How small a change in a crystal's size would shift an ion's potential as much as cutting off an Ewald sum does? Take the potential $V_O$ at an oxygen site in hafnia, measured from the cell average. The model is the cubic form (pure hafnia is monoclinic at room temperature), with rigid point ions Hf⁴⁺ and O²⁻ and cube edge $a=508$ pm. The parameter $\alpha$ divides the work between a sum over ions and a sum over waves. The complete result doesn't depend on it, but a truncated one does.

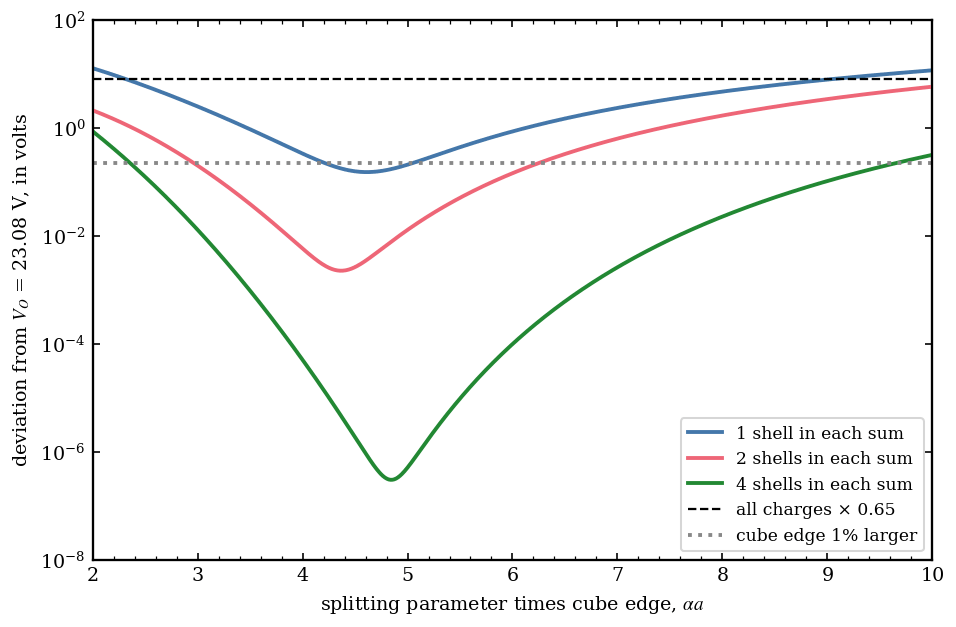

Read the bottom of the green curve: $3\times10^{-7}$ V, surely between $2.5$ and $4\times10^{-7}$ V. The dotted line, for an edge 1% (5.08 pm) longer, lies at 0.20 to 0.25 V. Since $V_O\propto 1/a$, small shifts scale linearly:

$$\delta a\approx\frac{3\times10^{-7}}{0.23}\times5.08\ \text{pm}\approx7\times10^{-18}\ \text{m}.$$

The reading limits give 5 to $10\times10^{-18}$ m, about a hundredth of a proton's radius.

Truncation is thus negligible near that minimum, and stays below the 1% edge effect between green's two crossings with the dotted line. The dashed line, for an illustrative cut in ionic charge, towers over both. There, the choice of charges sets the error.